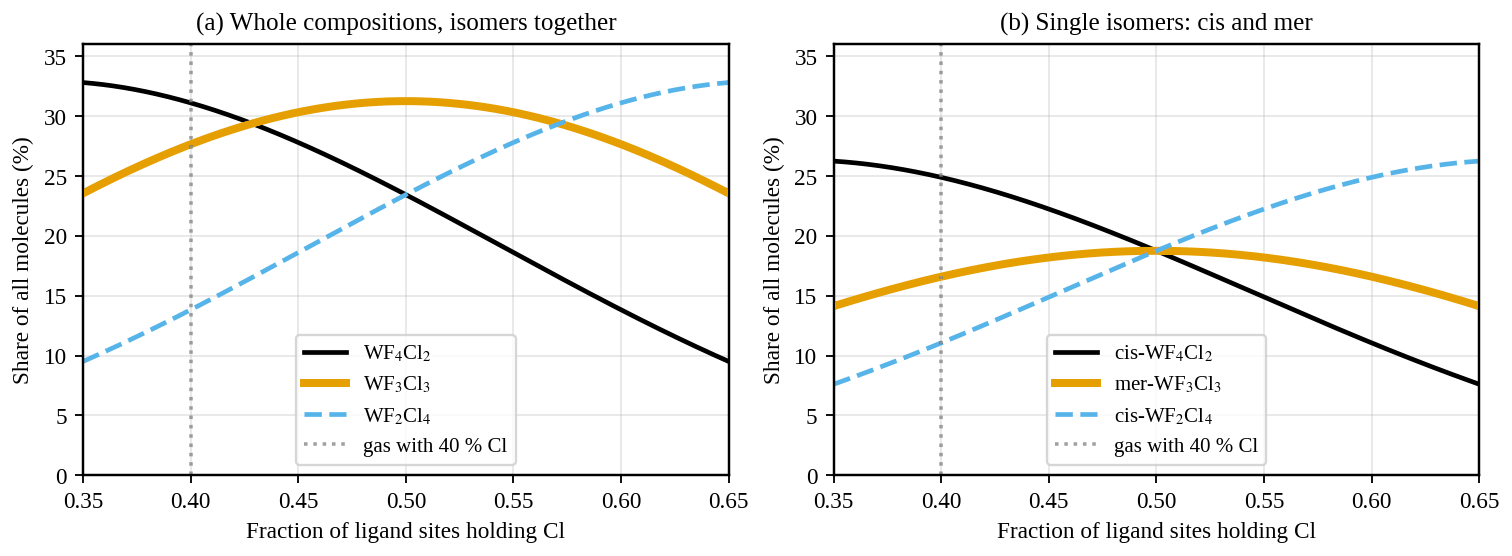

A tungsten atom holds six others around it. Suppose fluorine and chlorine fill those six places purely at random. Which of these three mixed molecules is then the most common?

In the left panel, each gets its turn. Follow the topmost curve from left to right: black hands over to orange, and orange to dashed blue. Orange owes its turn to counting. Three chlorines can be placed in 20 ways, two or four in only 15. That head start of 20/15 lets orange draw level with black when there are still only three chlorines for every four fluorines, at 3/7 on the horizontal axis.

The right panel follows just one shape of each molecule. In black and blue, the two atoms of the rarer kind sit side by side; in orange, two of the three chlorines face each other across the tungsten. Look for the stretch where orange leads now. Each of these shapes can be built in exactly 12 ways, so the head start is gone, and only the supply of chlorine decides.

Real molecules may be less impartial. Rough energy calculations favour some shapes over others, so an actual gas could depart clearly from these curves.